# Effectiveness factor of the gap between stacked wafers

In a hot-wall batch reactor, silicon nitride grows from dichlorosilane and excess ammonia on wafers stacked face to face. Dichlorosilane enters each gap at the rim and is consumed on both faces as it diffuses inward. This guide derives how much film the gap receives compared with a gap filled everywhere at the rim concentration. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

Two coaxial wafers of radius $R$ face each other across a gap of width $d$. The radius $r$ runs from the axis, and $z$ runs from the midplane, so the faces lie at $z=\pm d/2$. The molar concentration of dichlorosilane is $c(r,z)$. The premises are:

1. The state is steady, isothermal and symmetric about the axis and the midplane. The film is so thin that $d$ stays constant.
2. Gas in the gap does not flow. Dichlorosilane is dilute, its flux is $-D\nabla c$ with constant $D$, and no gas-phase reaction consumes it.
3. Ammonia is in such excess that its concentration is taken as uniform. Its effect is contained in a constant $k$.
4. Each face consumes $k\,c_s$ moles of dichlorosilane per unit area and time, where $c_s(r)=c(r,\pm d/2)$. The constant $k$ has the dimension of a velocity.
5. At the rim, $c(R,z)=c_R$ for every $z$ in the gap.

The effectiveness factor $\eta$ is the total consumption on the two faces divided by the consumption at $c_s=c_R$ everywhere:

$$\eta=\frac{2\int_0^R k\,c_s(r)\,2\pi r\,dr}{2\pi R^2 k\,c_R}=\frac{2}{R^2}\int_0^R\frac{c_s(r)}{c_R}\,r\,dr .$$

The factor 2 for the two faces cancels here.

**Predict:** will it also cancel from the equation that determines $c(r)$?

## 2. The balance across the gap

It will not. Two faces drain the same gas volume, so both contribute to the loss. To see this, begin with steady diffusion:

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)+\frac{\partial^2 c}{\partial z^2}=0 .$$

At the upper face the flux toward the wafer is $-D\,\partial c/\partial z$, and it equals the consumption. At the lower face the direction toward the wafer is reversed. Hence

$$\left.\frac{\partial c}{\partial z}\right|_{d/2}=-\frac{k}{D}c_s,\qquad \left.\frac{\partial c}{\partial z}\right|_{-d/2}=+\frac{k}{D}c_s .$$

Define the gap average $\bar c(r)=\frac1d\int_{-d/2}^{d/2}c\,dz$. Averaging the diffusion equation turns its second term into a difference of slopes:

$$\frac1d\left[\frac{\partial c}{\partial z}\right]_{-d/2}^{d/2}=-\frac{2k}{Dd}\,c_s .$$

The averaged balance is therefore

$$\frac1r\frac{d}{dr}\left(r\frac{d\bar c}{dr}\right)=\frac{2k}{Dd}\,c_s .$$

No assumption about the shape of $c$ across the gap has entered so far.

**Predict:** this equation contains two unknown functions, $\bar c$ and $c_s$. Which dimensionless group must be small for them to coincide?

## 3. Closing the equation

The slope at a face is $kc_s/D$ in magnitude. Multiplied by the width $d$, it sets the scale of the concentration change across the gap, which relative to $c_s$ is $kd/D$. For small $kd/D$ we put $c_s=\bar c$ and write both as $c(r)$. Section 7 proves this step from the two-dimensional problem, in the limit $kd/D\to0$ at fixed $\phi$, the parameter defined next.

Let

$$x=\frac rR,\qquad u(x)=\frac{c(r)}{c_R},\qquad \phi^2=\frac{2kR^2}{Dd}.$$

Multiplying the balance by $R^2/c_R$ gives

$$\frac1x\frac{d}{dx}\left(x\frac{du}{dx}\right)=\phi^2u,\qquad u(1)=1 .$$

The equation is of second order, but one boundary value is written down.

**Predict:** what supplies the second condition?

## 4. The concentration profile

The axis supplies it: no dichlorosilane is created or removed on the line $r=0$. The inward flow through a small cylinder around the axis is proportional to $x\,u'$, so $x\,u'\to0$ as $x\to0$.

First find a solution that is regular at the axis. Insert $u=\sum_m a_mx^m$. The left side of the differential equation turns $a_mx^m$ into $m^2a_mx^{m-2}$. A term in $x^{-1}$ has no partner on the right, so $a_1=0$. Comparing the other powers gives

$$m^2a_m=\phi^2a_{m-2}\qquad(m\ge2).$$

All odd coefficients vanish. For $m=2n$ the recurrence reads $a_{2n}=(\phi/2)^2a_{2n-2}/n^2$. With $a_0=1$ it yields

$$u_1(x)=\sum_{n=0}^{\infty}\frac{1}{(n!)^2}\left(\frac{\phi x}{2}\right)^{2n}=I_0(\phi x),$$

the modified Bessel function of order zero.

Now take a second, independent solution $u_2$. Since both solutions satisfy $(xu')'=\phi^2xu$,

$$\frac{d}{dx}\left[x(u_1u_2'-u_2u_1')\right]=u_1(xu_2')'-u_2(xu_1')'=0 .$$

The bracket is a nonzero constant. If $xu_2'$ tended to zero at the axis, $u_2$ would grow more slowly than $|\ln x|$. Because $xu_1'$ is of order $x^2$, the whole bracket would then tend to zero, a contradiction. So $u_2$ violates the axis condition and is excluded.

The rim condition fixes the remaining factor:

$$\boxed{\frac{c(r)}{c_R}=\frac{I_0(\phi r/R)}{I_0(\phi)}}$$

The series for $I_0$ consists of the constant 1 and terms that grow with its nonnegative argument. The concentration therefore rises from $c_R/I_0(\phi)$ at the axis to $c_R$ at the rim.

**Predict:** the effectiveness factor needs $\int_0^1xu\,dx$. Can you obtain it without integrating a Bessel series?

## 5. The effectiveness factor

Yes: the differential equation already states that $xu$ is a derivative divided by $\phi^2$. Thus

$$\eta=2\int_0^1xu\,dx=\frac{2}{\phi^2}\int_0^1\frac{d}{dx}(xu')\,dx=\frac{2u'(1)}{\phi^2}.$$

The lower limit contributes nothing, by the axis condition. With $I_0'(s)=I_1(s)$, the slope at the rim is $u'(1)=\phi I_1(\phi)/I_0(\phi)$. Hence

$$\boxed{\eta=\frac{2I_1(\phi)}{\phi I_0(\phi)},\qquad \phi^2=\frac{2kR^2}{Dd}}$$

The intermediate form has a direct meaning. The molar flow entering through the rim is

$$2\pi Rd\,D\left.\frac{dc}{dr}\right|_R=2\pi dD\,c_R\,u'(1).$$

Divide it by the reference consumption $2\pi R^2kc_R$. The quotient is $dD\,u'(1)/(kR^2)=2u'(1)/\phi^2$, the same $\eta$. What enters at the rim equals what the two faces consume.

**Predict:** for small $\phi$, is the deficit of the wafer average equal to the deficit at the centre, or smaller?

## 6. Two limits

For small $\phi$, the series give

$$I_0(\phi)=1+\frac{\phi^2}{4}+O(\phi^4),\qquad \frac{2I_1(\phi)}{\phi}=1+\frac{\phi^2}{8}+O(\phi^4).$$

Therefore

$$\frac{c(0)}{c_R}=1-\frac{\phi^2}{4}+O(\phi^4),\qquad \eta=1-\frac{\phi^2}{8}+O(\phi^4).$$

To leading order the average deficit is half the centre deficit. In this order the profile is a parabola in $r$, and the area average of $1-x^2$ over a disc is $1/2$.

Since $\phi^2$ is proportional to $1/d$, doubling the gap at fixed $k$, $D$ and $R$ halves both leading deficits. Doubling the wafer radius at fixed $k$, $D$ and $d$ multiplies them by four.

For large $\phi$, both $I_0(\phi)$ and $I_1(\phi)$ have the leading asymptotic form $e^\phi/\sqrt{2\pi\phi}$. Their ratio tends to 1, so

$$\eta\sim\frac2\phi .$$

This equals the area of a rim strip of width $R/\phi=\sqrt{Dd/(2k)}$, namely $2\pi R\cdot R/\phi$, divided by $\pi R^2$. The limit $\phi\to\infty$ is taken here within the closed equation, so $kd/D$ must remain small as well.

How does the effectiveness factor pass from one limit to the other as $\phi$ grows? The plot shows the boxed $\eta$, which depends on $\phi$ alone, together with its limiting value 1 for small $\phi$ and its asymptote $2/\phi$ for large $\phi$. The two limiting lines cross at $\phi=2$, where $\eta$ is 0.698; the curve stays below both lines and bends gradually from one to the other.

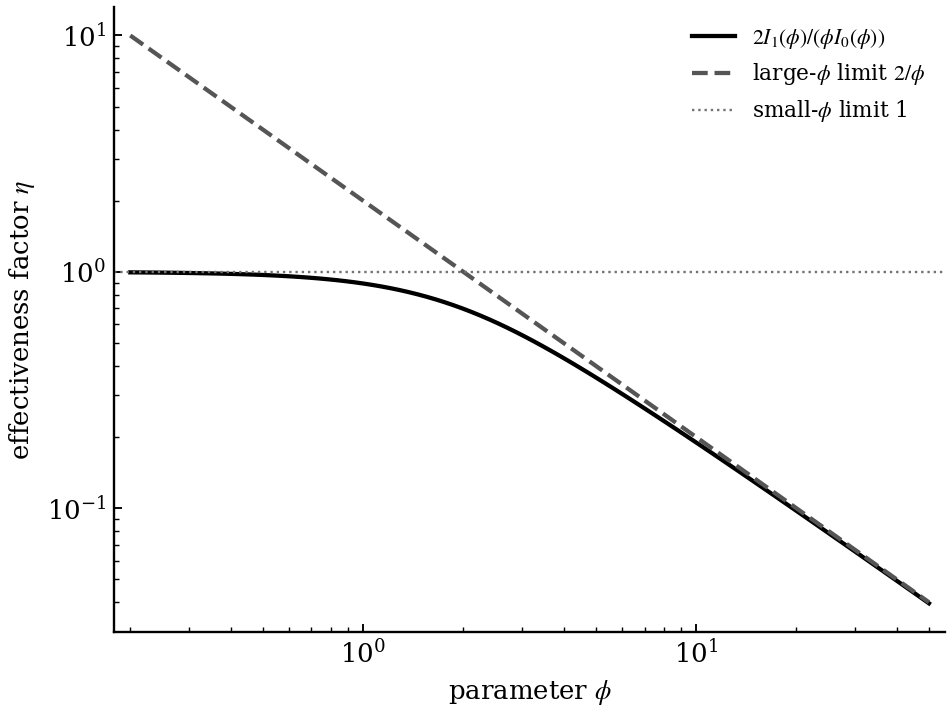

**Predict:** $\phi$ need not be small for the boxed formulas. How can $kd/D$ be small while $\phi$ is not?

## 7. Proof of the closing step

The ratio $R/d$ provides the freedom. Define $\beta=kd/(2D)$. Then

$$\phi^2=4\beta\frac{R^2}{d^2},$$

so a fixed $\phi$ is compatible with $\beta\to0$ if $d/R\to0$. We now solve the two-dimensional problem and take this limit.

Products $\cos(2yz/d)\,I_0(2yr/d)$ satisfy the diffusion equation, because the radial part contributes $+4y^2/d^2$ and the transverse part $-4y^2/d^2$. The face condition requires

$$y\tan y=\beta .$$

Its positive roots $y_0<y_1<\dots$ lie one in each interval $n\pi<y_n<n\pi+\pi/2$. By Sturm–Liouville theory the corresponding cosines are orthogonal and complete for functions even in $z$. Expanding the constant rim value gives the coefficients

$$A_n=\frac{\int_{-1}^{1}\cos(y_ns)\,ds}{\int_{-1}^{1}\cos^2(y_ns)\,ds}=\frac{2\sin y_n}{y_n+\sin y_n\cos y_n}.$$

The root condition makes $\sin y_n$ of order $1/n$, so $A_n$ is of order $1/n^2$. The series converges uniformly and reproduces the constant at the faces too.

At a face, with $\Phi_n=2y_nR/d$,

$$\frac{c_s}{c_R}=\sum_{n=0}^{\infty}v_n\frac{I_0(\Phi_nx)}{I_0(\Phi_n)},\qquad v_n=A_n\cos y_n=\frac{2\sin y_n\cos y_n}{y_n+\sin y_n\cos y_n}.$$

**Predict:** what are the signs of the weights $v_n$, and what is their sum?

In the stated intervals $\sin y_n\cos y_n>0$, so every weight is positive. Setting $x=1$ shows that $\sum_nv_n=1$. Each radial factor lies between 0 and 1. Keeping the first mode with weight 1 therefore changes $c_s/c_R$ by at most $1-v_0$:

$$\left|\frac{c_s}{c_R}-\frac{I_0(\Phi_0x)}{I_0(\Phi_0)}\right|\le1-v_0 .$$

As $\beta\to0$, the root $y_0$ tends to zero and $v_0$ tends to 1. Expanding in $y_0$, where $y_0^2=\beta+O(\beta^2)$, gives

$$1-v_0=\frac\beta3+O(\beta^2)=\frac{kd}{6D}+O(\beta^2).$$

The root condition also gives

$$\Phi_0^2=\phi^2\,y_0\cot y_0\longrightarrow\phi^2 .$$

Hence $c_s/c_R$ tends to $I_0(\phi x)/I_0(\phi)$ uniformly in $x$.

The gap average has weights $w_n=v_n\tan y_n/y_n$. These are positive, and averaging the rim condition shows that they also sum to 1. Since $w_0\to1$, the average $\bar c/c_R$ has the same limit. This proves the replacement $c_s=\bar c$ used in Section 3.

The area average of the inequality bounds the effectiveness factor. Write $\eta(\phi)$ for the boxed formula and $\eta_{2D}$ for the value from the full series. Then

$$|\eta_{2D}-\eta(\phi)|\le(1-v_0)+|\eta(\Phi_0)-\eta(\phi)| .$$

## 8. Numerical illustration: nitride on a wafer stack

Take wafers of diameter 300 mm with a clear gap of 6 mm. For dichlorosilane in excess ammonia at the process temperature and pressure, the model uses an assumed diffusion coefficient $D=$ 0.3 m²/s and an assumed surface rate constant $k=$ 0.01 m/s. The results below belong to this model.

**Predict:** the run is stopped when the film at the rim is 100 nm thick. Estimate the centre thickness from $1-\phi^2/4$ before using the Bessel functions.

First test the thin-gap condition: $kd/D=$ 2.00 × 10⁻⁴. Next calculate the parameter of the profile:

$$\phi=R\sqrt{\frac{2k}{Dd}} .$$

It gives $\phi=$ 0.500. The small-$\phi$ estimate of the centre thickness is then 93.8 nm.

For a fixed film composition and density, the local growth rate is proportional to $kc_s$. In the steady state the thickness therefore follows the concentration profile. The boxed formulas give:

| Quantity | Formula | Value |
|---|---|---|
| Centre-to-rim ratio | $1/I_0(\phi)$ | 0.940 |
| Effectiveness factor | $2I_1(\phi)/(\phi I_0(\phi))$ | 0.970 |
| Centre thickness | rim thickness times $1/I_0(\phi)$ | 94.0 nm |
| Area-averaged thickness | rim thickness times $\eta$ | 97.0 nm |

The centre is thinner than the rim by 5.97 %, while the average falls short of the rim value by 3.00 %.

Finally, apply the bound of Section 7. The smallest root of $y\tan y=\beta$ gives $|\eta_{2D}-\eta|\le$ 3.4 × 10⁻⁵. This is less than one hundredth of the deficit $1-\eta$, so for these inputs the calculated deficit comes from radial depletion and not from the closing step.

The model gap thus collects the fraction $\eta=$ 0.970 of the nitride that it would collect at the rim concentration throughout.